# Appendix A. Series-spring law for the channel stress in a fin with periodic source and drain stressors

## A.1 Geometry, conventions and premises

A straight fin runs along the $x$ axis, with $y$ across its width and $z$ along its height. Its cross-section has the same shape and the same area $A$ at every $x$. Stressors of length $L_s$, which form the sources and drains, fill the whole section and alternate with channel segments of length $L_c$. The period is $P=L_s+L_c$, and the fin comprises $N$ periods. The reference cell holds a stressor in $0<x<L_s$ and a channel segment in $L_s<x<P$.

The length $L_s$ is that of one whole stressor, shared by the two channels that adjoin it. The length $L_c$ is the whole distance between neighbouring stressors. If a gate of length $L_g$ is flanked by two spacers of width $L_{sp}$ with channel material beneath them, then $L_c=L_g+2L_{sp}$.

Lengths, displacements and strains refer to the state in which the entire fin has the lattice spacing of the unstressed channel material. The displacement is $u_i$, the strain is $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$ and the stress is $\sigma_{ij}$. Extension and tension count as positive. A repeated Cartesian index is summed; the subscripts $s$ and $c$ label the stressor and the channel.

The free misfit expansion $e$ is the linear strain that a stressor would take up if it were cut out of the fin and left unloaded. For cubic lattices with unstressed lattice parameters $a_s$ and $a_c$,

$$
e=\frac{a_s-a_c}{a_c}. \tag{A.1}
$$

A stressor with the larger lattice parameter has $e>0$, and one with the smaller has $e<0$.

The derivation rests on six premises.

**1. Linear elasticity.** All strains, including $e$, are small, and the equations are kept to first order in them. Each material is homogeneous, elastically stable and orthotropic with axes $x$, $y$, $z$, so shear stresses produce no normal strain along these axes. The axial strain in material $m$ is

$$
\varepsilon_{xx}=e_m+\frac{\sigma_{xx}}{E_m}+b_m\sigma_{yy}+d_m\sigma_{zz},\qquad e_s=e,\quad e_c=0. \tag{A.2}
$$

Here $E_m>0$ is Young's modulus along the fin, and $b_m$ and $d_m$ are the cross compliances that describe the Poisson effect.

**2. Coherent interfaces.** Displacement and traction are continuous across each interface between stressor and channel. No misfit is relieved by slip or plastic flow.

**3. Equilibrium with a free lateral surface.** There are no body forces, so $\partial_j\sigma_{ij}=0$. The sidewalls, the top and the base carry no traction. The model fin is therefore held at its ends, and the gate, the spacers and the substrate put no load on it.

**4. Periodicity.** The stress repeats from cell to cell. The displacement repeats apart from an axial elongation $\Delta$ per period, so that $u_x(x+P,y,z)=u_x(x,y,z)+\Delta$. The end supports supply the tractions that this periodic state requires.

**5. Fixed total length.** The supports keep the fin at its reference length $NP$. Hence $N\Delta=0$, and each period keeps its length.

**6. Transverse coupling.** One of the following two conditions holds.

- **6a, rod model.** The stress is taken to be uniaxial and uniform over each section. Each segment is free to expand or contract sideways, and the matching of transverse displacements in premise 2 is dropped.
- **6b, equal cross compliances.** The stress field is fully three-dimensional, and $b_s=b_c$ and $d_s=d_c$. Two materials with the same elastic constants and orientation meet this condition.

The quantity sought is the channel stress $\sigma$, defined as the mean of $\sigma_{xx}$ over a cross-section of the channel.

## A.2 The axial force is the same in every section

The axial force transmitted through the section at $x$ is

$$
F(x)=\int_A\sigma_{xx}\,dy\,dz. \tag{A.3}
$$

Because the section does not change with $x$, the derivative of $F$ may be taken under the integral. The $x$ component of the equilibrium equation and the divergence theorem in the plane of the section then give

$$
\frac{dF}{dx}=-\int_A\left(\partial_y\sigma_{xy}+\partial_z\sigma_{xz}\right)dy\,dz=-\oint\left(\sigma_{xy}n_y+\sigma_{xz}n_z\right)dl, \tag{A.4}
$$

where $n_i$ is the outward normal on the perimeter. The lateral surface of a uniform fin has $n_x=0$, so the last integrand is the axial traction on that surface. It vanishes by premise 3, and $F$ is constant within each segment.

At an interface, $\sigma_{xx}$ is the normal traction and is continuous by premise 2. The force therefore has one value along the whole fin. Since the area is also the same everywhere, stressor and channel carry the same mean axial stress,

$$
\sigma=\frac{F}{A}. \tag{A.5}
$$

Integration along the fin gives the volume integrals of $\sigma_{xx}$ over the stressor volume $V_s$ and the channel volume $V_c$ of one cell:

$$
\int_{V_s}\sigma_{xx}\,dV=\sigma AL_s,\qquad \int_{V_c}\sigma_{xx}\,dV=\sigma AL_c. \tag{A.6}
$$

## A.3 The transverse stresses cancel over one period

Equation (A.2) also contains $\sigma_{yy}$ and $\sigma_{zz}$, so their volume integrals are needed. The product rule and equilibrium give

$$
\partial_j\left(y\,\sigma_{yj}\right)=\sigma_{yy}+y\,\partial_j\sigma_{yj}=\sigma_{yy}.
$$

Apply the divergence theorem to the stressor and to the channel segment separately, and add the results. The two contributions from their common interface cancel, because the traction is continuous and the outward normals are opposite. What remains is an integral over the boundary of the cell,

$$
\int_{V_s+V_c}\sigma_{yy}\,dV=\oint y\,\sigma_{yj}n_j\,dS. \tag{A.7}
$$

The lateral surface contributes nothing, by premise 3. The faces at $x=0$ and $x=P$ have opposite normals and, by premise 4, the same values of $y\,\sigma_{yx}$ at corresponding points, so their contributions cancel. The integral is thus zero. The same argument with $z$ in place of $y$ applies to $\sigma_{zz}$. We may therefore define

$$
T_y=\int_{V_s}\sigma_{yy}\,dV=-\int_{V_c}\sigma_{yy}\,dV,\qquad
T_z=\int_{V_s}\sigma_{zz}\,dV=-\int_{V_c}\sigma_{zz}\,dV. \tag{A.8}
$$

Whatever integrated transverse stress the stressor carries, the channel carries its opposite.

## A.4 Compatibility and the series law

The axial displacement is continuous and $\varepsilon_{xx}=\partial_xu_x$. Integrating first along $x$ and using premise 4, we obtain

$$
\int_{V_s+V_c}\varepsilon_{xx}\,dV=\int_A\left[u_x(P,y,z)-u_x(0,y,z)\right]dy\,dz=A\Delta. \tag{A.9}
$$

The same integral follows from Hooke's law (A.2). With (A.6) and (A.8), the stressor and the channel contribute

$$
\int_{V_s}\varepsilon_{xx}\,dV=AL_s\left(e+\frac{\sigma}{E_s}\right)+b_sT_y+d_sT_z, \tag{A.10}
$$

$$
\int_{V_c}\varepsilon_{xx}\,dV=AL_c\,\frac{\sigma}{E_c}-b_cT_y-d_cT_z. \tag{A.11}
$$

Adding these, equating the sum to (A.9) and dividing by $A$ gives the elongation of one period,

$$
\Delta=eL_s+\sigma\Lambda+R, \tag{A.12}
$$

where

$$
\Lambda=\frac{L_s}{E_s}+\frac{L_c}{E_c},\qquad
R=\frac{(b_s-b_c)T_y+(d_s-d_c)T_z}{A}. \tag{A.13}
$$

The three terms of (A.12) are the free elongation of the stressor, the elastic elongation of both segments under the axial force, and the net Poisson elongation caused by the transverse stresses. Premise 5 sets $\Delta=0$, so premises 1 to 5 yield $\sigma=-(eL_s+R)/\Lambda$.

Premise 6 removes $R$. In the rod model, 6a, the transverse stresses are zero, and so are $T_y$ and $T_z$. Under 6b these integrals need not vanish, but their coefficients in $R$ do: the Poisson elongation of one segment cancels the Poisson shortening of the other. In either case,

$$
\boxed{\;\sigma=-\frac{e\,L_s}{L_s/E_s+L_c/E_c}\;} \tag{A.14}
$$

This is the series-spring law. Its denominator is positive, so the stress has the sign opposite to the misfit. An expanding stressor compresses the channel, and a contracting stressor puts it under tension.

Under 6a, equation (A.14) gives the uniform axial stress of the rod. Under 6b it gives the mean axial stress on every section of the three-dimensional fin. The second statement holds for any ratio of width or height to period, since no such ratio entered the argument.

## A.5 Springs, strains and energy in the rod model

In the rod model each segment acts as a spring, with stiffness $k_s=E_sA/L_s$ or $k_c=E_cA/L_c$. Multiplying (A.14) by $A$ gives

$$
F=-\frac{eL_s}{1/k_s+1/k_c}. \tag{A.15}
$$

The two springs carry the same force, so their compliances add, and the force is that needed to undo the free elongation $eL_s$. The shares of the two segments in the total compliance are

$$
w_s=\frac{L_s/E_s}{\Lambda},\qquad w_c=\frac{L_c/E_c}{\Lambda},\qquad w_s+w_c=1. \tag{A.16}
$$

Equation (A.14) can then be written $\sigma=-eE_sw_s$. Inserting it in (A.2) gives the axial strains

$$
\varepsilon_s=e+\frac{\sigma}{E_s}=e\,w_c,\qquad
\varepsilon_c=\frac{\sigma}{E_c}=-e\,w_c\,\frac{L_s}{L_c}. \tag{A.17}
$$

They satisfy $L_s\varepsilon_s+L_c\varepsilon_c=0$, as the fixed length requires. The stressor achieves the fraction $w_c$ of its free expansion. The rest is suppressed by its elastic strain, $\varepsilon_s-e=-ew_s$.

The principle of minimum potential energy provides a second route to the law. Let the stressor lengthen by $\delta$, so that the channel lengthens by $-\delta$. The fixed supports do no work, and the potential energy per period is the elastic energy

$$
U(\delta)=\tfrac12k_s(\delta-eL_s)^2+\tfrac12k_c\,\delta^2. \tag{A.18}
$$

Its second derivative, $k_s+k_c$, is positive, so the stationary point is the minimum. The condition $k_s(\delta-eL_s)+k_c\delta=0$ gives

$$
\delta=\frac{k_s}{k_s+k_c}\,eL_s=w_c\,eL_s,\qquad U_{\min}=\frac{Ae^2L_s^2}{2\Lambda}. \tag{A.19}
$$

The channel stress is $-E_c\delta/L_c=-eL_s/\Lambda$, in agreement with (A.14).

The strains (A.17) belong to the rod model. In the three-dimensional fin, equation (A.11) gives the mean axial strain of the channel as $\sigma/E_c-(b_cT_y+d_cT_z)/(AL_c)$. Under 6b the transverse stresses thus drop out of the mean axial stress but remain in the mean axial strain.

## A.6 Consequences of the law

**Bounds.** The sum $\Lambda$ exceeds each of its two positive terms. For $e\neq0$ it follows that

$$
|\sigma|<|e|E_s,\qquad |\sigma|<|e|E_c\,\frac{L_s}{L_c}. \tag{A.20}
$$

The first bound is approached as $L_c\to0$, when the stressor is clamped at its reference length. The second is approached as $E_s\to\infty$, when the channel has to absorb the whole free elongation of the stressor.

**Sensitivities.** Differentiating $\ln|\sigma|=\ln|e|+\ln L_s-\ln\Lambda$, with the other variables held fixed in each case, gives

$$
\frac{\partial\ln|\sigma|}{\partial\ln L_s}=w_c,\quad
\frac{\partial\ln|\sigma|}{\partial\ln L_c}=-w_c,\quad
\frac{\partial\ln|\sigma|}{\partial\ln E_s}=w_s,\quad
\frac{\partial\ln|\sigma|}{\partial\ln E_c}=w_c. \tag{A.21}
$$

The magnitude of the stress rises with the stressor length and with either modulus, and falls with the distance between stressors. The two length derivatives sum to zero, so scaling both lengths by the same factor leaves the stress unchanged. The area does not appear in (A.14).

**Equal moduli.** For $E_s=E_c=E$, we have $\Lambda=P/E$, and the law becomes

$$
\sigma=-eE\,\frac{L_s}{P}=-eE\left(1-\frac{L_c}{P}\right). \tag{A.22}
$$

The stress is then proportional to the fraction of the period that the stressor fills. Shortening the period at fixed $L_c$ reduces its magnitude.

**Yielding supports.** Suppose that premise 5 is replaced by supports of combined axial stiffness $K$. A tensile force draws them together by $F/K$, so $N\Delta=-\sigma A/K$. Substitution in (A.12), with $R=0$, gives

$$
\sigma=-\frac{eL_s}{\Lambda+A/(NK)}. \tag{A.23}
$$

The supports add a third compliance in series. Equation (A.14) is recovered as $K\to\infty$. As $K\to0$ the mean stress vanishes and each period lengthens by $eL_s$, so in this model the end constraint is what sustains the channel stress.

## A.7 Elastic constants along a cubic fin

Let the fin be a cubic crystal with $x\parallel[110]$, $y\parallel[\bar110]$ and $z\parallel[001]$. The planes normal to these axes are mirror planes of the cubic stiffness tensor, so the material is orthotropic as premise 1 requires.

Indices 1, 2, 3 denote the cube axes. The stiffnesses $C_{11}$, $C_{12}$, $C_{44}$ and compliances $S_{11}$, $S_{12}$, $S_{44}$ follow the Voigt convention, in which $2\varepsilon_{12}=S_{44}\sigma_{12}$. A hydrostatic load gives $S_{11}+2S_{12}=1/(C_{11}+2C_{12})$. A load with $\sigma_{11}=-\sigma_{22}$ gives $S_{11}-S_{12}=1/(C_{11}-C_{12})$. Solving this pair, and inverting the shear relation, we find

$$
S_{11}=\frac{C_{11}+C_{12}}{D},\qquad S_{12}=-\frac{C_{12}}{D},\qquad S_{44}=\frac1{C_{44}}, \tag{A.24}
$$

with $D=(C_{11}-C_{12})(C_{11}+2C_{12})$.

A uniaxial stress $\sigma$ along $[110]$ has the components $\sigma_{11}=\sigma_{22}=\sigma_{12}=\sigma/2$. It produces the elastic strains

$$
\varepsilon_{11}=\varepsilon_{22}=\tfrac12(S_{11}+S_{12})\sigma,\qquad \varepsilon_{33}=S_{12}\sigma,\qquad \varepsilon_{12}=\tfrac14S_{44}\sigma.
$$

Rotation to the fin axes gives $\varepsilon_{xx}=\varepsilon_{11}+\varepsilon_{12}$, $\varepsilon_{yy}=\varepsilon_{11}-\varepsilon_{12}$ and $\varepsilon_{zz}=\varepsilon_{33}$. The compliance matrix is symmetric, so $\varepsilon_{yy}/\sigma$ and $\varepsilon_{zz}/\sigma$ are the coefficients $b$ and $d$ of (A.2). Hence

$$
\frac1E=\frac{S_{11}+S_{12}}2+\frac{S_{44}}4,\qquad
b=\frac{S_{11}+S_{12}}2-\frac{S_{44}}4,\qquad d=S_{12}. \tag{A.25}
$$

## A.8 Numerical illustration: a Si n-channel fin with Si:C source and drain

Take a Si channel oriented as in Section A.7. The compiled stiffnesses of Si (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Equations (A.24) and (A.25) give $E_c$ = 169 GPa, $b_c$ = −3.70 × 10⁻⁴ GPa$^{-1}$ and $d_c$ = −0.00214 GPa$^{-1}$.

The Si:C source and drain are represented by a model stressor with an assumed misfit $e$ = −0.50 % and with elastic constants assumed equal to those of Si, so that condition 6b holds. The assumed dimensions are a gate length of 18 nm, a spacer width of 6 nm, a stressor length of 20 nm, and a section 8 nm wide and 40 nm high. The results below are those of this model fin, with its free lateral surface and fixed length.

The distance between stressors is $L_c$ = 30 nm and the period is $P$ = 50 nm. The compliance shares are $w_s$ = 0.40 and $w_c$ = 0.60. Equation (A.14) gives a tensile mean channel stress of

**$\sigma$ = 338 MPa,**

which corresponds to an axial force of 1.08 × 10⁻⁷ N. This stress is the fraction $w_s$ of the clamped-stressor bound $|e|E_s$ = 845 MPa.

A free stressor would shorten by 0.10 nm. In the rod model it shortens by 0.060 nm, and the channel lengthens by the same amount. The axial strains (A.17) are then $\varepsilon_s$ = −0.30 % and $\varepsilon_c$ = 0.20 %. The rod-model strains of the channel across its width and along its height are $b_c\sigma$ = −0.012 % and $d_c\sigma$ = −0.072 %.

The table applies (A.14) to the same fin with three assumed changes, made one at a time. The misfit and the cross compliances are kept fixed, so 6b holds in every row.

| Case | $L_s$ (nm) | $L_c$ (nm) | $E_s/E_c$ | $\sigma$ (MPa) |
|---|---|---|---|---|
| Reference fin | 20 | 30 | 1 | 338 |
| Stressors extended to the gate edges at the same period | 32 | 18 | 1 | 541 |
| Period shortened at the same $L_c$ | 12 | 30 | 1 | 241 |
| Stressor stiffer along the fin | 20 | 30 | 1.1 | 351 |

Extending the stressors beneath the spacers raises the stress by 60 %, and shortening the period to 42 nm lowers it by 29 %. Both changes follow the filled fraction $L_s/P$ of (A.22). Raising the stressor modulus by 10 % raises the stress by 3.8 %, for which the sensitivity $w_s$ of (A.21) gives the first-order estimate 4.0 %.

The channel stress rises almost in proportion to $L_s$ for short stressors and levels off toward $|e|E_s$ = 845 MPa for long ones, as the logarithmic plot of (A.14) shows for fixed $L_c$ = 30 nm, $e$ = −0.50 % and $E_s=E_c$ = 169 GPa. The two bounds (A.20) are the asymptotes of the curve and cross at $L_s=L_c$, where the stress is half of either. The reference fin, with $L_s$ = 20 nm, lies just below this crossover, at a point where the logarithmic slope is $w_c$ = 0.60.

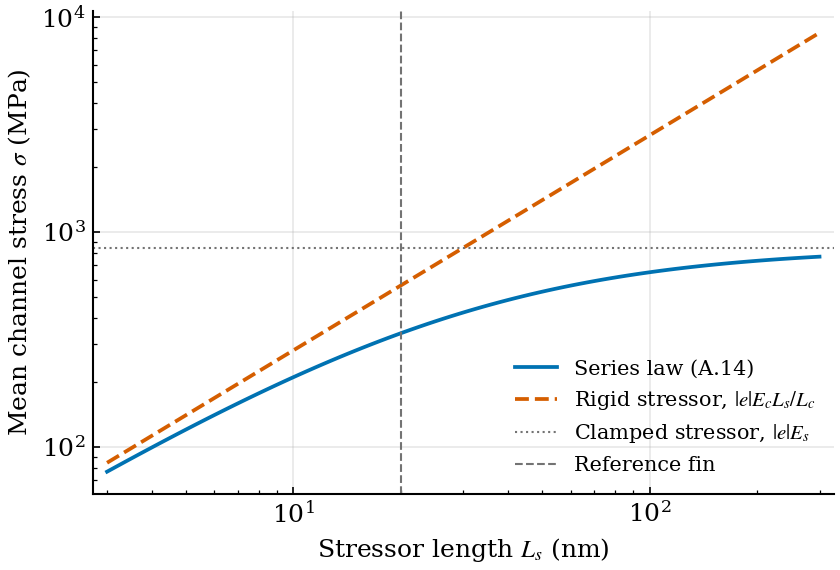

